# Solution key: the magnetic diffusion anomaly in a solvable model

## Question

A substitutional solute diffuses by vacancies in ferromagnetic bcc iron. Two model solutes, A and B, stand in for Co and Ni. The host has $N$ moments of equal size, each with the two values $\sigma_i=\pm1$, and every pair is coupled equally. With $m=\frac1N\sum_i\sigma_i$, the exchange energy of the crystal without a vacancy is

$$E_0(m)=-\tfrac12 Nk_BT_C\,m^2 .$$

Three configurations describe a jump. An atom removed to make a vacancy is placed at a surface kink, so $N$ is unchanged.

| Configuration | Energy |
|---|---|
| 0: no vacancy beside the solute | $E_0$ |
| v: vacancy on a given neighbour site | $E_0+H_v+A_vm^2$ |
| s: solute at the saddle | $E_0+H_v+H_m+(A_v+A_m)m^2$ |

The positive terms $A_vm^2$ and $A_mm^2$ are the exchange energies lost at the vacancy and, in addition, at the saddle. Vacancies are dilute, the moments are in equilibrium in each configuration, and transition-state theory holds. The energies $H$ and $A$, the correlation factor $f$, the lattice parameter $a$ and the non-magnetic prefactors do not depend on temperature.

**Data.** The Curie temperature of bcc Fe is 1043 K (compiled value, Brännvall 2024). The following parameters are assumed: $H_v=$ 1.9 eV, $H_m=$ 0.7 eV and $A_v=$ 0.25 eV for both solutes; $A_m=$ 0.15 eV for A and 0.05 eV for B; prefactor $D_0^p=$ 10⁻⁴ m²/s for both.

Find (a) the reduced magnetisation $s$, (b) the diffusion coefficient $D$, (c) the apparent activation energy $Q$, (d) the temperature at which $Q$ is largest, and (e) numerical values. In (f), compare the model with the statement for a general $s(T)$.

## Solution

### (a) Magnetisation [3 marks]

For large $N$, the number of spin states at given $m$ and their Boltzmann factor combine to $e^{N\varphi(m)}$, apart from factors that do not grow exponentially with $N$, where

$$\varphi(m)=-\tfrac{1+m}{2}\ln\tfrac{1+m}{2}-\tfrac{1-m}{2}\ln\tfrac{1-m}{2}+\frac{m^2}{2t},\qquad t=\frac{T}{T_C}.$$

Setting $\varphi'(m)=m/t-\operatorname{artanh}m$ to zero gives

$$s=\tanh(s/t).$$

Since $\varphi''(0)=1/t-1$, the point $m=0$ is a minimum for $t<1$. The maxima are then at $m=\pm s$, with $s$ the positive root. For $t\ge1$ the maximum is at $m=0$, so $s=0$.

### (b) Diffusion coefficient [4 marks]

In the bcc lattice a solute has 8 neighbour sites at squared distance $3a^2/4$. Let $p$ be the probability that a given one is vacant and $w$ the exchange rate with a vacancy there. Then

$$D=\tfrac16\cdot8\cdot\tfrac34a^2f\,w\,p=a^2f\,w\,p .$$

The magnetic factor in $p$ is the ratio of the spin sums $Z_v/Z_0$, and that in $w$ is $Z_s/Z_v$. Their product is $Z_s/Z_0$, in which the vacancy sum cancels.

The terms in $A_v$ and $A_m$ do not grow with $N$. They therefore leave the maxima of $\varphi$ in place as $N\to\infty$, and Laplace's method replaces $m^2$ by $s^2$ in them. With

$$Q_p=H_v+H_m,\qquad \alpha=\frac{A_v+A_m}{Q_p},$$

the result is

$$\boxed{D=D_0^p\exp\!\left[-\frac{Q_p(1+\alpha s^2)}{k_BT}\right]}$$

### (c) Apparent activation energy [4 marks]

The definition is $Q=-\partial\ln D/\partial(1/k_BT)$. Because $\frac{1}{T}\frac{d}{d(1/T)}=-T\frac{d}{dT}$,

$$\boxed{Q=Q_p\left[1+\alpha s^2-\alpha T\frac{d(s^2)}{dT}\right]=Q_p(1+\alpha G)},\qquad G=s^2-T\frac{d(s^2)}{dT}.$$

For $t<1$, differentiating $s=\tanh(s/t)$ gives

$$-t\frac{d(s^2)}{dt}=\frac{2s^2(1-s^2)}{t-1+s^2},\qquad G=s^2\,\frac{1+t-s^2}{t-1+s^2}.$$

For $t>1$, $G=0$ and $Q=Q_p$.

### (d) Position of the largest value [5 marks]

Put $y=2s/t$. Then $s=\tanh(y/2)$ and $t=2\tanh(y/2)/y$, which falls as $y$ grows. Heating from $T=0$ to $T_C$ thus takes $y$ from infinity to zero. In this variable

$$G=\frac{(\cosh y-1)(\sinh y+y)}{(\cosh y+1)(\sinh y-y)},$$

$$\frac{d\ln G}{dy}=\frac{2\,(2\sinh^2y-y^2-y\sinh y\cosh y)}{\sinh y\,(\sinh^2y-y^2)} .$$

The denominator is positive because $\sinh y>y$. The bracket in the numerator has the series

$$2\sinh^2y-y^2-y\sinh y\cosh y=-\sum_{n=3}^{\infty}\frac{n-2}{2}\,\frac{(2y)^{2n}}{(2n)!}<0 .$$

Hence $G$ falls with $y$ and rises with temperature throughout $0<T<T_C$. Its limits are $G\to1$ for $T\to0$ and, from the leading powers of $y$,

$$G\to\frac{(y^2/2)(2y)}{2\,(y^3/6)}=3\qquad(T\to T_C^-).$$

The apparent activation energy therefore climbs from $Q_p(1+\alpha)$ towards $Q_p(1+3\alpha)$ just below $T_C$, and equals $Q_p$ above $T_C$. The drop at $T_C$ is three times the excess over $Q_p$ at low temperature.

The plot below shows $Q$ in the ferromagnetic range for the two solutes, with $Q_p=$ 2.60 eV and $A_v=$ 0.25 eV for both, and $A_m=$ 0.15 eV for A and 0.05 eV for B. Both curves steepen towards $T_C$, and A lies above B throughout. The horizontal line marks the common value $Q_p$ that holds above $T_C$, so its distance from the end of each curve is the drop at $T_C$.

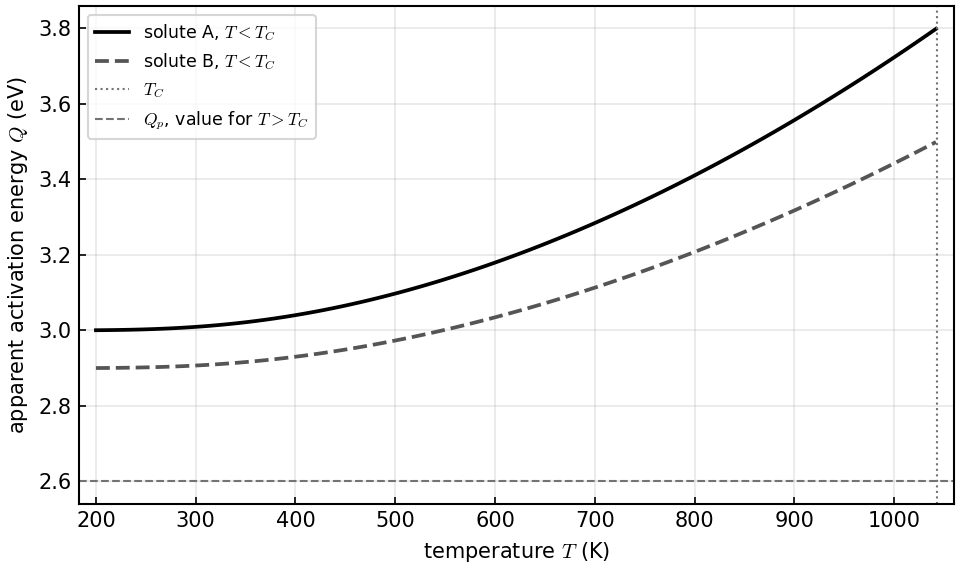

### (e) Numbers [4 marks]

The assumed energies give $Q_p=$ 2.60 eV, with $\alpha=$ 0.154 for A and 0.115 for B. Solving $s=\tanh(s/t)$ and inserting the root in the formulas of (b) and (c) gives:

| $T$ (K) | $s$ | $D_A$ (m²/s) | $D_B$ (m²/s) | $Q_A$ (eV) | $Q_B$ (eV) |
|---|---|---|---|---|---|
| 800 | 0.755 | 1.53 × 10⁻²² | 3.50 × 10⁻²² | 3.41 | 3.21 |
| 950 | 0.498 | 4.78 × 10⁻¹⁹ | 6.48 × 10⁻¹⁹ | 3.64 | 3.38 |
| 1030 | 0.192 | 1.61 × 10⁻¹⁷ | 1.67 × 10⁻¹⁷ | 3.78 | 3.48 |

The limiting values are:

| Limit | $Q_A$ (eV) | $Q_B$ (eV) |
|---|---|---|
| $T\to0$ | 3.00 | 2.90 |
| $T\to T_C^-$ | 3.80 | 3.50 |
| $T>T_C$ | 2.60 | 2.60 |

At 800 K the magnetic order multiplies $D_A$ by $e^{-\alpha Q_ps^2/k_BT}=$ 0.0367, relative to the paramagnetic law continued to that temperature. For B the factor is 0.0838. These values belong to the model solutes, since they rest on the assumed parameters.

### (f) Comparison with the general statement [3 marks]

The boxed formula for $Q$ follows from the boxed $D$ for any differentiable $s(T)$, with $Q_p$, $\alpha$ and $D_0^p$ constant. Where $s^2$ is twice differentiable, a further derivative gives

$$\frac{dQ}{dT}=-\alpha Q_p\,T\,\frac{d^2(s^2)}{dT^2}.$$

For $\alpha>0$, $Q$ therefore rises all the way to $T_C$ if $s^2$ is strictly concave in $T$ below $T_C$. The model meets this condition, because (d) shows that $G$ rises with $T$. The form of $Q$ is thus general, while the limiting factor 3 comes from the equation $s=\tanh(s/t)$ for two-valued moments.